# Isotropic averages of products of direction cosines

## 1. Conventions and the invariant average

Let $\hat{\mathbf x}_i$ be the axes of a laboratory frame and $\hat{\mathbf y}_a$ the axes of a frame fixed in a crystal, both orthonormal and right-handed. The direction cosines $R_{ia}=\hat{\mathbf x}_i\cdot\hat{\mathbf y}_a$ form a matrix $R$ of the rotation group SO(3). The indices $i,j,k,l$ and $a,b,c,d$ run from 1 to 3 and are summed when repeated. With $\epsilon_{123}=+1$, orthogonality and $\det R=1$ read

$$
R_{ia}R_{jb}\,\delta_{ab}=\delta_{ij},\qquad R_{ia}R_{jb}R_{kc}\,\epsilon_{abc}=\epsilon_{ijk}. \tag{1}
$$

A Cartesian tensor of rank $n$ with crystal components $T_{a_1\dots a_n}$ has the laboratory components

$$
T^{\rm lab}_{i_1\dots i_n}=R_{i_1a_1}\cdots R_{i_na_n}\,T_{a_1\dots a_n}. \tag{2}
$$

The group SO(3) is compact. By Haar's theorem it carries a unique probability measure $dR$ that is unchanged by left and by right multiplication. The isotropic average of a continuous function is defined as $\langle f\rangle=\int f(R)\,dR$, so that for every fixed rotation $Q$

$$
\langle 1\rangle=1,\qquad \langle f(QR)\rangle=\langle f(RQ)\rangle=\langle f(R)\rangle . \tag{3}
$$

The crystal components in (2) do not depend on the orientation. The average of every tensor of rank $n$ is therefore fixed by the array

$$
P^{(n)}_{i_1\dots i_n,\,a_1\dots a_n}=\langle R_{i_1a_1}\cdots R_{i_na_n}\rangle , \tag{4}
$$

which we determine for $n\le 4$.

## 2. The average as a projector

Regard a tensor of rank $n$ as a column vector with $3^n$ entries, and give these vectors the scalar product $T\cdot T'=T_{a_1\dots a_n}T'_{a_1\dots a_n}$. Equation (2) becomes $T^{\rm lab}=U(R)\,T$, where $U(R)$ is the Kronecker product of $n$ factors $R$. Kronecker products multiply factor by factor, so

$$
U(Q)U(R)=U(QR),\qquad U(Q)^{\mathsf T}=U(Q^{-1}).
$$

In this notation (4) is the square matrix $P=\langle U(R)\rangle$. Applying (3) to each of its entries gives

$$
U(Q)\,P=P,\qquad P\,U(Q)=P. \tag{5}
$$

Call a tensor *invariant* if $U(Q)T=T$ for all $Q$ in SO(3). The invariant tensors form a linear space. Let $D^1,\dots,D^m$ be a basis of this space; sums over the labels $p,q,s$ of the basis will be written out.

The first relation in (5) says that every column of $P$ is invariant. If there is no nonzero invariant tensor, then $P=0$. Otherwise we can expand the columns in the basis and write $P=\sum_p D^p\,(v^p)^{\mathsf T}$ with uniquely determined vectors $v^p$. Since the $D^p$ are linearly independent, the second relation in (5) requires $U(Q)^{\mathsf T}v^p=v^p$ for each $p$. As $Q$ runs through the group so does $Q^{-1}$, and hence each $v^p$ is invariant too. Expanding the $v^p$ in the same basis gives

$$
P=\sum_{p,q}D^p\,M_{pq}\,(D^q)^{\mathsf T}, \tag{6}
$$

with an $m\times m$ matrix $M$ still to be found.

An invariant tensor has the same components in every orientation, and the measure is normalised, so $PD^s=D^s$. Insert (6) and introduce the Gram matrix $g_{qs}=D^q\cdot D^s$:

$$
\sum_{p,q}D^p\,M_{pq}\,g_{qs}=D^s .
$$

Comparison of the coefficients of $D^p$ gives $\sum_q M_{pq}g_{qs}=\delta_{ps}$, that is,

$$
M=g^{-1}. \tag{7}
$$

The matrix $g$ is symmetric, so $P$ is symmetric, and $MgM=M$ implies $P^2=P$. Thus the isotropic average is the orthogonal projector onto the invariant tensors. To evaluate it we need a basis of these tensors and the inverse of its Gram matrix.

## 3. The invariant tensors up to rank four

By (1), $\delta_{ij}$ and $\epsilon_{ijk}$ are invariant, and so are their products. To show that they supply all invariant tensors up to rank four, we impose invariance under a few particular rotations.

**Half turns.** For a given component of $T$, let $n_1,n_2,n_3$ count how many of its indices have the values 1, 2, 3, so that $n_1+n_2+n_3=n$. The half turn about axis 1 is $\mathrm{diag}(1,-1,-1)$ and multiplies the component by $(-1)^{n_2+n_3}$. The half turns about the other two axes multiply it by $(-1)^{n_1+n_3}$ and $(-1)^{n_1+n_2}$. A component of an invariant tensor therefore vanishes unless $n_1,n_2,n_3$ have the same parity. That common parity is also the parity of their sum $n$.

**Quarter turns.** The quarter turn about axis 3 has the nonzero entries $Q_{12}=-1$ and $Q_{21}=Q_{33}=1$. Invariance under it equates each component to $(-1)^{n_1}$ times the component in which the index values 1 and 2 are interchanged. For the components that survive the half turns, this sign is $(-1)^n$. The quarter turns about the other axes give the same rule for the other two pairs of values. An interchange of any two index values thus leaves a component unchanged at even rank and reverses its sign at odd rank.

These two rules are now applied rank by rank.

*Rank one.* The counts are $(1,0,0)$ in some order and have mixed parity. Every component vanishes, and $m=0$.

*Rank two.* The allowed counts are $(2,0,0)$ in some order. The surviving components $T_{11},T_{22},T_{33}$ are equal by the interchange rule. Hence $T$ is a multiple of $\delta_{ij}$, and $m=1$.

*Rank three.* The allowed counts are $(1,1,1)$. The six surviving components have three different indices and change sign under each interchange. Hence $T$ is a multiple of $\epsilon_{ijk}$, and $m=1$.

*Rank four.* The allowed counts are $(4,0,0)$ and $(2,2,0)$ in some order. By the interchange rule each surviving component equals one of $T_{1111}$, $T_{1122}$, $T_{1212}$, $T_{1221}$. Define the three pairings

$$
D^1_{ijkl}=\delta_{ij}\delta_{kl},\qquad D^2_{ijkl}=\delta_{ik}\delta_{jl},\qquad D^3_{ijkl}=\delta_{il}\delta_{jk}, \tag{8}
$$

and let $N_{ijkl}$ be 1 when all four indices are equal and 0 otherwise. Then

$$
T=w_1D^1+w_2D^2+w_3D^3+w_4N, \tag{9}
$$

where $w_1=T_{1122}$, $w_2=T_{1212}$, $w_3=T_{1221}$ and $w_4=T_{1111}-w_1-w_2-w_3$. A half turn is the square of a quarter turn, so (9) holds for every tensor of rank four that is unchanged by the quarter turns about the three axes.

For invariance under the whole group, $w_4N$ must be invariant, because $T$ and the three pairings are. A rotation by $\theta$ about axis 3 changes $N_{1111}=1$ into

$$
\sum_a Q_{1a}^4=\cos^4\theta+\sin^4\theta ,
$$

which is $1/2$ at $\theta=\pi/4$. It follows that $w_4=0$. The pairings are linearly independent, since each of the components $D^p_{1122}$, $D^p_{1212}$ and $D^p_{1221}$ is nonzero for one value of $p$ and zero for the other two. They form a basis, and $m=3$.

## 4. The averages

At rank one there is no nonzero invariant tensor, so $\langle R_{ia}\rangle=0$.

At rank two the Gram matrix is the single number $\delta_{ij}\delta_{ij}=3$. Equations (6) and (7) give

$$
\boxed{\;\langle R_{ia}R_{jb}\rangle=\tfrac13\,\delta_{ij}\,\delta_{ab}\;} \tag{10}
$$

At rank three it is the number $\epsilon_{ijk}\epsilon_{ijk}=6$, and therefore

$$
\boxed{\;\langle R_{ia}R_{jb}R_{kc}\rangle=\tfrac16\,\epsilon_{ijk}\,\epsilon_{abc}\;} \tag{11}
$$

By (2), a tensor of rank two averages to one third of its trace times $\delta_{ij}$. A tensor of rank three averages to $\epsilon_{ijk}\,\epsilon_{abc}T_{abc}/6$, which vanishes if $T$ is symmetric in any pair of indices.

At rank four the scalar product of a pairing with itself and with a different pairing are, for example,

$$
D^1\cdot D^1=\delta_{ij}\delta_{kl}\,\delta_{ij}\delta_{kl}=9,\qquad
D^1\cdot D^2=\delta_{ij}\delta_{kl}\,\delta_{ik}\delta_{jl}=\delta_{ii}=3 .
$$

The remaining products follow by relabelling the indices. Let $\mathbb 1$ be the $3\times3$ unit matrix and $\Lambda$ the $3\times3$ matrix with all entries equal to 1. Then $g=6\,\mathbb 1+3\Lambda$. Because $\Lambda^2=3\Lambda$, we can seek the inverse in the form $M=x\,\mathbb 1+y\Lambda$:

$$
gM=6x\,\mathbb 1+(3x+15y)\,\Lambda .
$$

This is the unit matrix for $x=1/6$ and $y=-1/30$. Thus $M=(5\,\mathbb 1-\Lambda)/30$, and (6) becomes

$$
\boxed{\;\langle R_{ia}R_{jb}R_{kc}R_{ld}\rangle=\frac1{30}
\begin{pmatrix}\delta_{ij}\delta_{kl}\\ \delta_{ik}\delta_{jl}\\ \delta_{il}\delta_{jk}\end{pmatrix}^{\!\mathsf T}
\begin{pmatrix}4&-1&-1\\-1&4&-1\\-1&-1&4\end{pmatrix}
\begin{pmatrix}\delta_{ab}\delta_{cd}\\ \delta_{ac}\delta_{bd}\\ \delta_{ad}\delta_{bc}\end{pmatrix}\;} \tag{12}
$$

Equation (12) contains (10). On setting $j=i$ and summing, the left side becomes $\delta_{ab}\langle R_{kc}R_{ld}\rangle$ by orthogonality. On the right the row vector becomes $\delta_{kl}\,(3,1,1)$, and $(3,1,1)M=(\tfrac13,0,0)$. The right side is then $\delta_{ab}\,\delta_{kl}\delta_{cd}/3$, as (10) requires.

## 5. Check by integration over Euler angles

Write $R=R_z(\alpha)R_y(\beta)R_z(\gamma)$, where the factors are right-handed rotations about axes 3, 2 and 3, with $0\le\alpha,\gamma<2\pi$ and $0\le\beta\le\pi$. Abbreviating cosines and sines by $c$ and $s$,

$$
R=\begin{pmatrix}
c_\alpha c_\beta c_\gamma-s_\alpha s_\gamma&-c_\alpha c_\beta s_\gamma-s_\alpha c_\gamma&c_\alpha s_\beta\\
s_\alpha c_\beta c_\gamma+c_\alpha s_\gamma&-s_\alpha c_\beta s_\gamma+c_\alpha c_\gamma&s_\alpha s_\beta\\
-s_\beta c_\gamma&s_\beta s_\gamma&c_\beta
\end{pmatrix}.
$$

The third column is a unit vector with polar angle $\beta$ and azimuth $\alpha$. Left invariance makes it uniformly distributed over the sphere. Right multiplication by a rotation about axis 3 shifts $\gamma$ at fixed $\alpha$ and $\beta$, so right invariance makes $\gamma$ uniform and independent of the other two angles. With $\xi=\cos\beta$ the measure is therefore

$$
dR=\frac{d\alpha\,d\xi\,d\gamma}{8\pi^2},\qquad -1\le\xi\le1 .
$$

In the averages over $\alpha$ and $\gamma$, a squared sine or cosine gives $1/2$ and the product of a sine and a cosine of the same angle gives zero. The remaining integral follows from $\langle\xi^2\rangle=1/3$ and $\langle\xi^4\rangle=1/5$.

| Product | Mean over $\alpha,\gamma$ | Full average | From (10)–(12) |
|---|---|---|---|
| $R_{33}^2$ | $\xi^2$ | $1/3$ | $\delta_{33}\delta_{33}/3$ |
| $R_{11}R_{22}R_{33}$ | $\xi^2/2$ | $1/6$ | $\epsilon_{123}\epsilon_{123}/6$ |
| $R_{33}^4$ | $\xi^4$ | $1/5$ | $\sum_{p,q}M_{pq}$ |
| $R_{33}^2R_{31}^2$ | $\xi^2(1-\xi^2)/2$ | $1/15$ | $\sum_pM_{p1}$ |
| $R_{11}^2R_{33}^2$ | $\xi^2(1+\xi^2)/4$ | $2/15$ | $M_{11}$ |
| $R_{11}R_{13}R_{31}R_{33}$ | $-\xi^2(1-\xi^2)/4$ | $-1/30$ | $M_{12}$ |

The last two columns agree in every row. The final two rows isolate a diagonal and an off-diagonal entry of $M$, and so confirm the value and sign of each.

## 6. The average of an elastic tensor

In linear elasticity the symmetric stress $\sigma$ and the symmetric small strain $e$ are related by $\sigma_{ab}=C_{abcd}\,e_{cd}$, written $\sigma=C:e$. We take the stiffness to have the symmetries $C_{abcd}=C_{bacd}=C_{cdab}$ and to be positive definite on the six-dimensional space of symmetric tensors. Its inverse on that space is the compliance $S$, which has the same symmetries.

Let $X$ stand for either $C$ or $S$, and let $\langle X\rangle$ denote the average of its laboratory components. The scalar products of $X$ with the three pairings reduce to two numbers,

$$
h(X)=X_{aabb},\qquad t(X)=X_{abab}=X_{abba}. \tag{13}
$$

The first is $\delta:X:\delta$. The second is the trace of $X$ as a linear map on tensors of rank two. Since $X$ sends antisymmetric tensors to zero, $t$ is also the sum of its six eigenvalues on the symmetric tensors.

Contracting (12) with $X_{abcd}$ replaces the column on the right by $(h,t,t)^{\mathsf T}$. The matrix with its factor $1/30$ turns this into $(4h-2t,\;3t-h,\;3t-h)^{\mathsf T}/30$, so that

$$
\langle X\rangle=\frac{4h-2t}{30}\,D^1+\frac{3t-h}{30}\,(D^2+D^3). \tag{14}
$$

To invert such a tensor, introduce

$$
\Pi^{\rm h}=\tfrac13D^1,\qquad \Pi^{\rm d}=\tfrac12(D^2+D^3)-\tfrac13D^1 .
$$

Acting on a symmetric tensor, $\Pi^{\rm h}$ extracts the hydrostatic part $\delta_{ij}e_{kk}/3$ and $\Pi^{\rm d}$ the traceless remainder. They are complementary orthogonal projectors. Substituting $D^1=3\Pi^{\rm h}$ and $D^2+D^3=2(\Pi^{\rm h}+\Pi^{\rm d})$ in (14) gives

$$
\langle X\rangle=\frac h3\,\Pi^{\rm h}+\frac{3t-h}{15}\,\Pi^{\rm d}. \tag{15}
$$

The bulk modulus $\kappa$ and shear modulus $G$ of an isotropic solid are defined by writing its stiffness as $3\kappa\,\Pi^{\rm h}+2G\,\Pi^{\rm d}$. Its compliance is then $\Pi^{\rm h}/(3\kappa)+\Pi^{\rm d}/(2G)$. Young's modulus $E$ and Poisson's ratio $\nu$ are defined by the compliance components $S_{1111}=1/E$ and $S_{1122}=-\nu/E$. These components equal $1/(9\kappa)+1/(3G)$ and $1/(9\kappa)-1/(6G)$, whence

$$
E=\frac{9\kappa G}{3\kappa+G},\qquad \nu=\frac{3\kappa-2G}{2(3\kappa+G)}. \tag{16}
$$

## 7. Voigt and Reuss moduli as bounds

Consider a polycrystal under the following premises. Its grains are linearly elastic and have the same stiffness in their own crystal frames. They are perfectly bonded, so that the displacement is continuous, and there are no body forces. The orientations, weighted by volume, are distributed according to the Haar measure. The volume mean of a function of orientation, denoted by an overbar, then equals its isotropic average.

The *Voigt stiffness* is $\langle C\rangle$; it relates the mean stress to a strain that is the same in all grains. The *Reuss stiffness* is $\langle S\rangle^{-1}$; it relates a stress that is the same in all grains to the mean strain. From (15) their moduli are

$$
\kappa_V=\frac{h(C)}9,\qquad G_V=\frac{3t(C)-h(C)}{30}, \tag{17}
$$

$$
\frac1{\kappa_R}=h(S),\qquad \frac1{G_R}=\frac{2\,[3t(S)-h(S)]}{15}. \tag{18}
$$

To relate them to the response of the aggregate, impose the displacement $u_i=\eta_{ij}r_j$ on its surface, where $\mathbf r$ is the position and $\eta$ a constant symmetric tensor. The divergence theorem gives $\overline e=\eta$ for every continuous displacement field with these boundary values. Define the effective stiffness $C^*$ through the energy of the equilibrium field,

$$
\eta:C^*:\eta=\overline{e:C:e},
$$

where $C$ on the right is the local stiffness in the laboratory frame.

By the principle of minimum potential energy, the equilibrium field has the least elastic energy among the fields with the prescribed boundary values. The uniform strain $e=\eta$ belongs to one such field, so $\eta:C^*:\eta\le\eta:\langle C\rangle:\eta$.

For a lower bound, let $\tau$ be any constant symmetric tensor. Positive definiteness gives, at each point,

$$
0\le(e-S:\tau):C:(e-S:\tau)=e:C:e-2\,\tau:e+\tau:S:\tau .
$$

The volume mean of this inequality is $\eta:C^*:\eta\ge2\,\tau:\eta-\tau:\langle S\rangle:\tau$. Choosing $\tau=\langle S\rangle^{-1}:\eta$ and combining the two bounds, we obtain

$$
\eta:\langle S\rangle^{-1}:\eta\;\le\;\eta:C^*:\eta\;\le\;\eta:\langle C\rangle:\eta .
$$

As a final premise, let the grains be arranged so that $C^*$ is isotropic, with moduli $\kappa^*$ and $G^*$. Taking $\eta$ first hydrostatic and then traceless gives

$$
\kappa_R\le \kappa^*\le \kappa_V,\qquad G_R\le G^*\le G_V. \tag{19}
$$

## 8. Cubic crystals

Let the stiffness be unchanged by quarter turns about the three crystal axes, taken along the edges of the cubic cell. It then has the form (9). With the abbreviations $C_{11}=C_{1111}$, $C_{12}=C_{1122}$ and $C_{44}=C_{1212}=C_{1221}$,

$$
C=C_{12}\,D^1+C_{44}\,(D^2+D^3)+(C_{11}-C_{12}-2C_{44})\,N .
$$

In components, $\sigma_{11}=C_{11}e_{11}+C_{12}(e_{22}+e_{33})$ and $\sigma_{12}=2C_{44}e_{12}$, with the other components obtained by permuting the axes. Define

$$
\kappa_0=\frac{C_{11}+2C_{12}}3,\qquad C'=\frac{C_{11}-C_{12}}2 .
$$

The hydrostatic strain is an eigenvector of $C$ with eigenvalue $3\kappa_0$. The two independent traceless diagonal strains have the eigenvalue $2C'$, and the three off-diagonal strains have the eigenvalue $2C_{44}$. Positive definiteness thus amounts to $\kappa_0>0$, $C'>0$ and $C_{44}>0$. The compliance has the same eigenvectors and the reciprocal eigenvalues.

Since $\delta:\delta=3$, the number $h$ in (13) is three times the hydrostatic eigenvalue, while $t$ is the sum of all six:

$$
h(C)=9\kappa_0,\qquad t(C)=3\kappa_0+4C'+6C_{44},
$$

$$
h(S)=\frac1{\kappa_0},\qquad t(S)=\frac1{3\kappa_0}+\frac1{C'}+\frac3{2C_{44}} .
$$

Equations (17) and (18) now give

$$
\kappa_V=\kappa_R=\kappa_0,\qquad G_V=\frac{2C'+3C_{44}}5,\qquad \frac1{G_R}=\frac15\left(\frac2{C'}+\frac3{C_{44}}\right). \tag{20}
$$

The bounds (19) on the bulk modulus coincide, so $\kappa^*=\kappa_0$. The two shear moduli are the arithmetic and harmonic means of $C'$ and $C_{44}$, with weights $2/5$ and $3/5$ that count the strains in each eigenspace. In terms of the anisotropy ratio $Z=C_{44}/C'$,

$$
\frac{G_V}{G_R}=\frac{(2+3Z)(2+3/Z)}{25}=1+\frac{6\,(Z-1)^2}{25\,Z}. \tag{21}
$$

The shear bounds meet at $Z=1$, where the coefficient $2(C'-C_{44})$ of $N$ vanishes and the single crystal is itself elastically isotropic. For any other positive $Z$ they are distinct.

The two bounds touch at $Z=1$ and separate on either side when the shear moduli (20) are plotted against $Z$ in units of a fixed $C'$. The Voigt modulus grows linearly, while the Reuss modulus bends away below it, and $G^*$ lies between the two curves. The vertical line marks copper, treated below, for which $Z$ = 3.21 and $G_V/G_R$ = 1.37.

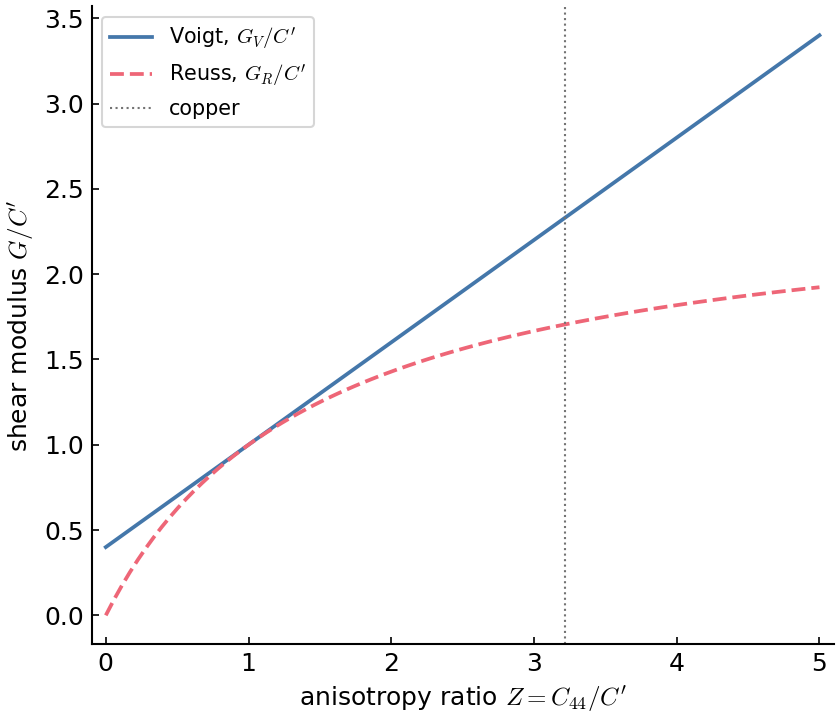

## 9. Polycrystalline copper

For face-centred cubic copper at room temperature, the compiled values listed by Blaschke are $C_{11}$ = 168.3 GPa, $C_{12}$ = 121.2 GPa and $C_{44}$ = 75.7 GPa. They give $\kappa_0$ = 136.9 GPa and $C'$ = 23.55 GPa. Both are positive, as is $C_{44}$, so the stiffness is positive definite. The anisotropy ratio is $Z$ = 3.21.

Assume an aggregate of such grains that satisfies the premises of Section 7. Equations (20) and (16) give the following moduli.

| Average | $\kappa$ (GPa) | $G$ (GPa) | $E$ (GPa) | $\nu$ |
|---|---|---|---|---|
| Voigt | 136.9 | 54.8 | 145.1 | 0.323 |
| Reuss | 136.9 | 40.1 | 109.7 | 0.366 |

The ratio of the shear moduli is $G_V/G_R$ = 1.37, in agreement with (21). At fixed $\kappa$, equation (16) gives $\partial E/\partial G=27\kappa^2/(3\kappa+G)^2>0$ and $\partial\nu/\partial G=-9\kappa/[2(3\kappa+G)^2]<0$, so the bounds on $G^*$ carry over to $E$ and, in reversed order, to $\nu$. The copper aggregate therefore has a bulk modulus of 136.9 GPa, a shear modulus between 40.1 and 54.8 GPa, a Young's modulus between 109.7 and 145.1 GPa, and a Poisson's ratio between 0.323 and 0.366.